\section*{Check-bit requirement for SEC-DED memory words}

A memory word protected by a single-error-correcting, double-error-detecting (SEC-DED) code occupies $n=k+r$ cells, $k$ for the data bits and $r$ for the check bits computed from them. Under the premises below, a binary linear SEC-DED code with these sizes exists if and only if
\begin{equation}\label{eq:main}
2^{r-1}\ge k+r .
\end{equation}
Whenever the inequality holds, such a code is obtained by giving its parity-check matrix distinct columns that each contain an odd number of ones.

\subsection*{Premises and notation}

Bits are elements of the field $\mathbf{F}_2=\{0,1\}$, in which addition is the exclusive OR (XOR) and multiplication is the AND. Since $1+1=0$, the statements $a+b=0$ and $a=b$ mean the same for any two bit vectors. Sums of bit vectors and matrix products are taken in $\mathbf{F}_2$, while counts such as $k$, $r$ and $n$ are ordinary integers, with $k\ge1$ and $r\ge1$. Words are column vectors, and cells and matrix rows are numbered from 0. The \emph{weight} $\mathrm{wt}(v)$ of a vector is its number of ones. The symbol $u_i$ denotes the $r$-bit vector with a single one, in row $i$.

\begin{description}
\item[P1, encoding.] A data word $d$ of $k$ bits is stored as the \emph{codeword} $x=Gd$, where $G$ is an $n\times k$ binary matrix of rank $k$. Different data words therefore have different codewords, and the zero word is a codeword.
\item[P2, errors.] A read returns $y=x+e$. The error pattern $e$ has a one at each cell whose value has flipped. Any of the $n$ cells may flip, including those that hold check bits.
\item[P3, decoding.] The decoder receives $y$ and no other information about the error. It either returns a data word or raises a flag meaning ``uncorrectable''. The encoder and the decoder themselves work without faults.
\item[P4, the SEC-DED requirement.] For every stored word, the decoder returns the stored data if $\mathrm{wt}(e)\le1$ and raises the flag if $\mathrm{wt}(e)=2$. Nothing is demanded for three or more flips.
\end{description}

\subsection*{Step 1: the parity-check matrix and the syndrome}

We first separate the stored word into data bits and check bits. Because $G$ has rank $k$, it has $k$ linearly independent rows. Reorder the cells so that these rows come first, and call the invertible $k\times k$ block that they form $B$. Using $Bd$ in place of $d$ as the label of the data turns $G$ into $GB^{-1}$, whose top block is the identity. Reordering cells preserves the weight of every error pattern, and relabelling can be undone after decoding, so neither operation affects whether P4 can be met. It is therefore enough to treat codes in the \emph{systematic form}
\begin{equation}\label{eq:sys}
x=\begin{pmatrix}d\\ p\end{pmatrix},\qquad p=Ad ,
\end{equation}
where $A$ is an $r\times k$ matrix and $p$ holds the check bits. Check bit $p_i$ is the XOR of the data bits selected by the ones in row $i$ of $A$.

Append the $r\times r$ identity to $A$ to obtain the \emph{parity-check matrix}
\begin{equation}\label{eq:H}
H=\begin{pmatrix}A & I_r\end{pmatrix}
 =\begin{pmatrix}h_0 & h_1 & \cdots & h_{n-1}\end{pmatrix}.
\end{equation}
Each cell $j$ owns one column $h_j$ of $r$ bits. The data cells own the columns of $A$, and check bit $i$ owns $h_{k+i}=u_i$. For an arbitrary word $y$ with data part $y_d$ and check part $y_p$, the product is $Hy=Ay_d+y_p$. This vanishes precisely when $y_p=Ay_d$, so $Hy=0$ if and only if $y$ is a codeword.

The \emph{syndrome} of a read word is $s=Hy$, the XOR of the check bits that were read with those recomputed from the data that were read. By P2 and $Hx=0$,
\begin{equation}\label{eq:syn}
s=H(x+e)=He=\sum_{j:\;e_j=1}h_j .
\end{equation}
The syndrome is thus independent of the stored data. It is zero for no flip, $h_j$ for a flip of cell $j$, and $h_i+h_j$ for flips of cells $i$ and $j$.

\subsection*{Step 2: SEC-DED as three conditions on the columns}

We show that a decoder satisfying P4 exists if and only if the columns of $H$ obey the following conditions.
\begin{description}
\item[C1.] No column is zero.
\item[C2.] No two columns are equal.
\item[C3.] No column is the sum of two other columns.
\end{description}
A violation of C1, C2 or C3 is a set of one, two or three columns whose sum is zero. The word with ones at those cells has zero syndrome and is a codeword. Conversely, a codeword of weight one, two or three marks such a set of columns. The three conditions together therefore state that
\begin{equation}\label{eq:dist}
\mathrm{wt}(z)\ge4\quad\mbox{for every nonzero codeword } z .
\end{equation}

\paragraph{The conditions are necessary.}
Suppose that a nonzero codeword $z$ has weight at most three. Split it as $z=e+e'$, where $e$ contains one of its ones and $e'$ contains the rest, so that $\mathrm{wt}(e)=1$ and $\mathrm{wt}(e')\le2$. Now compare two events. In the first, the zero word is stored and suffers the error $e$. In the second, $z$ is stored and suffers the error $e'$. The two read words coincide:
\begin{equation}\label{eq:clash}
0+e=z+e' .
\end{equation}
In the first event P4 demands the zero data word. In the second it demands the data of $z$, which are nonzero, if $\mathrm{wt}(e')\le1$, and it demands the flag if $\mathrm{wt}(e')=2$. By P3 the decoder receives the same input in both events and cannot give two different answers. Hence no such $z$ exists in a SEC-DED code.

\paragraph{The conditions are sufficient.}
Assume C1 to C3, and let the decoder compute $s$ and apply three rules.
\begin{enumerate}
\item If $s=0$, return the data part of $y$ unchanged.
\item If $s$ equals a column $h_j$, invert bit $j$ of $y$ and return the data part.
\item In every other case, raise the flag.
\end{enumerate}
By C1 the first two rules never apply together, and by C2 the cell $j$ in the second rule is unique. With no flip, the first rule returns the stored data. With one flip, Eq.~\eqref{eq:syn} gives the column of the flipped cell, and the second rule restores it.

With flips in two different cells $i$ and $j$, the syndrome is $h_i+h_j$. It is nonzero by C2. It differs from $h_i$ and from $h_j$, because equality with one of them would make the other zero, against C1. It differs from every remaining column by C3. The third rule therefore applies and the flag is raised, which completes P4.

\subsection*{Step 3: counting syndromes gives the bound}

There are $2^r$ vectors of $r$ bits, and every syndrome is one of them. We obtain the bound by listing syndromes that C1 to C3 force to be different. Single out cell 0 and form the three sets
\begin{equation}\label{eq:sets}
\begin{aligned}
S_0&=\{0\},\\
S_1&=\{h_j:\ 0\le j\le n-1\},\\
S_2&=\{h_0+h_j:\ 1\le j\le n-1\}.
\end{aligned}
\end{equation}
They belong to the error-free word, to the single flips, and to those double flips that involve cell 0.

The set $S_1$ has $n$ elements by C2. The set $S_2$ has $n-1$ elements, because $h_0+h_i=h_0+h_j$ implies $h_i=h_j$ and hence $i=j$. The zero vector is not in $S_1$, by C1. Step 2 showed that the syndrome of a double flip is neither zero nor a column, so $S_2$ shares no element with $S_0$ or $S_1$. The three sets are disjoint, and their sizes add:
\begin{equation}\label{eq:count}
2^r\ge 1+n+(n-1)=2n .
\end{equation}
Dividing by two and inserting $n=k+r$ gives Eq.~\eqref{eq:main}, which is therefore necessary for every code that satisfies P1 to P4.

The count uses $n-1$ double flips out of the $\binom{n}{2}$ that can occur. Two double flips with one cell in common must have different syndromes, by the argument just given for $S_2$. Two double flips with no cell in common are allowed to share a syndrome: their sum is then a codeword of weight four, which Eq.~\eqref{eq:dist} permits, and both call for the same response, the flag.

\paragraph{The bound without linearity.}
The same count can be made with read words in place of syndromes. Replace P1 by any one-to-one assignment of $n$-bit codewords to the $2^k$ data words, and keep P2 to P4. To each codeword $x$ attach the $2n$ read words $x+e$, where $e$ runs over the error patterns behind Eq.~\eqref{eq:sets}. Suppose that $x+e=x'+e'$ for two different codewords. If either pattern has weight at most one, P4 demands the data of its codeword, while for the other pattern it demands different data or the flag, which is a contradiction. If both patterns have weight two, both contain cell 0, and inverting that cell on both sides leads back to the case of single flips. The $2^k$ sets of read words are therefore disjoint, and
\begin{equation}\label{eq:nonlin}
2^k\cdot 2n\le 2^n=2^k\cdot2^r .
\end{equation}
This is Eq.~\eqref{eq:count} again, so a nonlinear encoder cannot beat the bound.

\subsection*{Step 4: odd-weight columns reach the bound}

Define the \emph{parity} of an $r$-bit vector as the XOR of its components,
\begin{equation}\label{eq:par}
P(v)=\sum_{i=0}^{r-1}v_i ,\qquad P(v+v')=P(v)+P(v') .
\end{equation}
The second relation follows by regrouping the terms of the sum. We call $v$ odd if $P(v)=1$, which means that its weight is odd, and even if $P(v)=0$.

Suppose that the columns of $H$ are distinct and odd. Then C1 holds because the zero vector is even, and C2 holds by the choice of distinct columns. For any two columns,
\begin{equation}\label{eq:even}
P(h_i+h_j)=1+1=0 ,
\end{equation}
so their sum is even and cannot equal a column. This is C3. By Step 2, any such matrix defines a SEC-DED code.

It remains to count the available columns. The map $v\mapsto v+u_0$ inverts one bit and so exchanges odd and even vectors. Applied twice it returns $v$, so it pairs the odd vectors one to one with the even vectors. Each class therefore contains half of all $2^r$ vectors:
\begin{equation}\label{eq:odd}
\sum_{w\ \mathrm{odd}}\binom{r}{w}=2^{r-1}.
\end{equation}
The $r$ vectors of weight one are the columns $u_i$ of the check bits in Eq.~\eqref{eq:H}. The number of odd vectors left for the data cells is
\begin{equation}\label{eq:K}
K(r)=\binom{r}{3}+\binom{r}{5}+\cdots=2^{r-1}-r .
\end{equation}
Equation~\eqref{eq:main} is the statement $k\le K(r)$. Whenever it holds, we can choose $k$ distinct odd vectors of weight at least three as the columns of $A$, and Eq.~\eqref{eq:sys} is then the encoder of a SEC-DED code. The bound is thus sufficient as well as necessary. For $k=K(r)$ every odd vector is a column, and Eq.~\eqref{eq:main} holds with equality.

\paragraph{Reading the syndrome.}
With odd columns, applying $P$ to Eq.~\eqref{eq:syn} gives a contribution of 1 for each flipped cell:
\begin{equation}\label{eq:flips}
P(s)=\mathrm{wt}(e)\bmod 2 .
\end{equation}
The parity of the syndrome therefore tells an odd number of flips from an even number. The three decoding rules take the following form.
\begin{center}
\begin{tabular}{lll}
\hline
Syndrome & Number of flips & Action\\
\hline
zero & none, or even and at least 4 & return the data\\
odd, equal to $h_j$ & odd & invert bit $j$\\
even, nonzero & even and at least 2 & raise the flag\\
odd, not a column & odd and at least 3 & raise the flag\\
\hline
\end{tabular}
\end{center}
The last row covers $2^{r-1}-n=K(r)-k$ syndromes, one for each odd vector that was left unused.

\subsection*{Step 5: the smallest number of check bits}

By Steps 3 and 4, $K(r)$ is the largest number of data bits that $r$ check bits can protect. Its increments are
\begin{equation}\label{eq:incr}
K(r+1)-K(r)=2^{r-1}-1\ge0 ,
\end{equation}
so once Eq.~\eqref{eq:main} holds for some $r$, it holds for every larger $r$. Since $K(1)=K(2)=0$, at least three check bits are needed for any data at all. Equation~\eqref{eq:K} gives the following capacities.
\begin{center}
\begin{tabular}{lccccccc}
\hline
$r$ & 3 & 4 & 5 & 6 & 7 & 8 & 9\\
$K(r)$ & 1 & 4 & 11 & 26 & 57 & 120 & 247\\
\hline
\end{tabular}
\end{center}

For a closed form, take $k\ge3$ and let $m=\lceil\log_2k\rceil$, where the brackets denote rounding up to an integer. Then $m\ge2$ and $2^{m-1}<k\le2^m$. Any $r\le m$ fails, because $2^{r-1}\le2^{m-1}<k$.

The choice $r=m+2$ succeeds. To see this, note that $2^m\ge m+2$ holds with equality at $m=2$, and that each further step in $m$ adds at least four to the left side and one to the right side. It follows that
\begin{equation}\label{eq:mplus}
2^{m+1}=2^m+2^m\ge k+m+2 ,
\end{equation}
which is Eq.~\eqref{eq:main} for $r=m+2$. The one remaining candidate, $r=m+1$, succeeds when $k\le K(m+1)$. Hence
\begin{equation}\label{eq:rmin}
r_{\min}=\begin{cases}
m+1, & k\le2^m-m-1,\\
m+2, & k>2^m-m-1.
\end{cases}
\end{equation}
A data width that is a power of two falls in the second case:
\begin{equation}\label{eq:pow}
k=2^m,\quad m\ge2:\qquad r_{\min}=m+2,\qquad \frac{r_{\min}}{k}=\frac{m+2}{2^m}.
\end{equation}
Doubling such a width adds one check bit and multiplies the storage overhead $r_{\min}/k$ by $(m+3)/(2m+4)$, which is less than one.

\paragraph{The cost of detecting the second error.}
Drop from P4 the demand on double flips. The argument of Eq.~\eqref{eq:clash} then excludes codewords of weight one and two, and the first two decoding rules need just C1 and C2. Single-error correction with $r'$ check bits is therefore possible if and only if there are $k+r'$ distinct nonzero columns, that is,
\begin{equation}\label{eq:sec}
k+r'\le2^{r'}-1 .
\end{equation}
Setting $r'=r-1$ turns this into Eq.~\eqref{eq:main}. For every $k$, the smallest SEC-DED code thus has one check bit more than the smallest code that corrects single errors.

The smallest number of check bits climbs as a staircase when plotted against the data width $k$ on a logarithmic axis: $r_{\min}$ rises by one each time $k$ passes a capacity $K(r)$, and the staircase for single-error correction alone runs one bit below it. The straight line $\log_2k+2$ meets the SEC-DED staircase at the powers of two covered by Eq.~\eqref{eq:pow}, among them the marked width $k=32$, where $r_{\min}=7$.

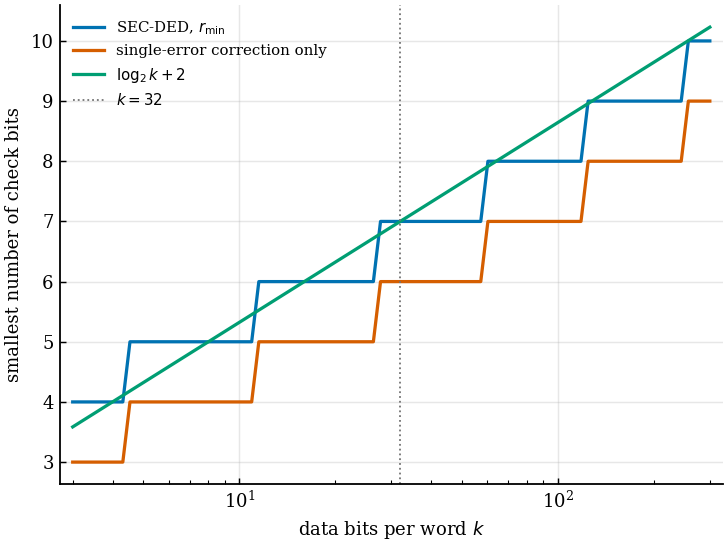

\subsection*{Step 6: choosing the columns for the fewest gates}

When $k<K(r)$ there is a choice of columns, and it sets the size of the parity logic. We assume a circuit model in which each check bit and each syndrome bit is formed by its own tree of two-input XOR gates, with no gate shared between trees. The counts below refer to these trees. Let $w_i\ge1$ be the number of ones in row $i$ of $A$, let $w_{\max}$ be the largest $w_i$, and let $W=\sum_iw_i$ be the number of ones in $A$.

Each gate replaces two signals by one, so a tree with $q$ inputs has $q-1$ gates. A tree with $D$ levels accepts at most $2^D$ inputs, and pairing the signals level by level attains this, so the least depth is $\lceil\log_2q\rceil$. The tree for check bit $i$ has $w_i$ inputs. The tree for syndrome bit $i$ has $w_i+1$ inputs, because it also takes the check bit that was read. Summing over the $r$ rows gives the gate counts $N$, and the longest row gives the depths $D$:
\begin{equation}\label{eq:gates}
\begin{aligned}
N_{\mathrm{enc}}&=W-r, & D_{\mathrm{enc}}&=\lceil\log_2w_{\max}\rceil,\\
N_{\mathrm{syn}}&=W, & D_{\mathrm{syn}}&=\lceil\log_2(w_{\max}+1)\rceil .
\end{aligned}
\end{equation}

In any systematic SEC-DED code, each column of $A$ has weight at least three. Weight zero would violate C1, weight one would repeat a check-bit column against C2, and weight two would be the sum of two check-bit columns against C3. Since the longest row is at least as long as the average row,
\begin{equation}\label{eq:low}
W\ge3k,\qquad w_{\max}\ge\left\lceil\frac{3k}{r}\right\rceil .
\end{equation}
If $k\le\binom{r}{3}$, distinct columns of weight three reach the first limit. If their ones are also spread so that the row weights differ by at most one, they reach the second. Such a matrix minimises all four quantities in Eq.~\eqref{eq:gates} for the given $k$ and $r$.

\subsection*{Numerical illustration: a 32-bit embedded SRAM word}

\paragraph{Size.}
Take an embedded static random-access memory (SRAM) with $k=32$ data bits per word, so that $k=2^m$ with $m=5$. Equation~\eqref{eq:pow} gives $r_{\min}=7$, and direct substitution in Eq.~\eqref{eq:main} confirms it:
\begin{equation}\label{eq:num}
\begin{aligned}
r&=6: & 2^{r-1}&=32<38=k+r,\\
r&=7: & 2^{r-1}&=64\ge 39=k+r .
\end{aligned}
\end{equation}
Each word occupies $n=39$ cells, which is 21.9\% more than the data alone. Of the 128 syndromes, one is zero, 39 identify single flips, 63 are even and nonzero, and 25 are odd and unused. All 741 double flips fall on the even nonzero syndromes.

\paragraph{Columns.}
There are $\binom{r}{3}=35$ vectors of weight three, enough for all the data cells. We specify a column by the set of rows in which it has ones, and we use five base sets:
\begin{equation}\label{eq:base}
\begin{gathered}
T_0=\{0,1,2\},\quad T_1=\{0,1,3\},\quad T_2=\{0,1,4\},\\
T_3=\{0,1,5\},\quad T_4=\{0,2,4\}.
\end{gathered}
\end{equation}
Write the index of a data cell as $j=7b+t$ with $0\le t\le6$, and give it the base set $T_b$ shifted cyclically by $t$ rows:
\begin{equation}\label{eq:cols}
h_j\ \leftrightarrow\ \{(a+t)\bmod7:\ a\in T_b\},\qquad 0\le j\le k-1 .
\end{equation}

These columns are distinct. Going round the cycle of seven rows, the gaps between successive ones of the five base sets are $(1,1,5)$, $(1,2,4)$, $(1,3,3)$, $(1,4,2)$ and $(2,2,3)$. A shift preserves the gaps up to rotation, and none of these lists is a rotation of another, so different $b$ give different columns. If two values of $t$ gave the same column for one $b$, that set would be unchanged by a nonzero shift. Because 7 is prime, repeating the shift visits every row, and the set would need seven elements where it has three. By Step 4, the code is SEC-DED.

\paragraph{Logic.}
Each of the four complete blocks, $b=0$ to $3$, puts three ones in every row. The last block contributes $\{0,2,4\}$, $\{1,3,5\}$, $\{2,4,6\}$ and $\{0,3,5\}$, which add a single one to rows 1 and 6 and two ones to each other row. Rows 1 and 6 therefore have weight 13, the other five have weight 14, and $W=96$. Both limits in Eq.~\eqref{eq:low} are reached. In the assumed circuit model, Eq.~\eqref{eq:gates} gives 89 XOR gates in 4 levels for the encoder and 96 XOR gates in 4 levels for the syndrome.

\paragraph{One stored word.}
Let $d_0=d_7=d_{31}=1$, with all other data bits zero. By Eq.~\eqref{eq:cols} these cells own the columns $\{0,1,2\}$, $\{0,1,3\}$ and $\{0,3,5\}$. Listing rows 0 to 6 from left to right, the check bits are
\begin{equation}\label{eq:exp}
p=h_0+h_7+h_{31}=(1,0,1,0,0,1,0)^{\mathsf T}.
\end{equation}
If the cell holding $d_{12}$ flips, the syndrome is
\begin{equation}\label{eq:exone}
s=h_{12}=(0,1,0,0,0,1,1)^{\mathsf T}.
\end{equation}
It is odd and matches the column $\{1,5,6\}$, so the decoder inverts that bit and returns the stored data. If the cell holding $d_{20}$, with column $\{0,3,6\}$, has flipped as well, then
\begin{equation}\label{eq:extwo}
s=h_{12}+h_{20}=(1,1,0,1,0,1,0)^{\mathsf T}.
\end{equation}
This syndrome is even and nonzero, so the decoder raises the flag.

If instead the three cells holding $d_0$, $d_7$ and $p_2$ flip, the syndrome is $h_0+h_7+u_2=u_3$. The decoder then inverts $p_3$ and returns data with two wrong bits, so the guarantee of this code stops at the two flips covered by P4. Within P1 to P4, the 32-bit word is protected by 7 check bits in 39 cells, and no smaller number of check bits suffices.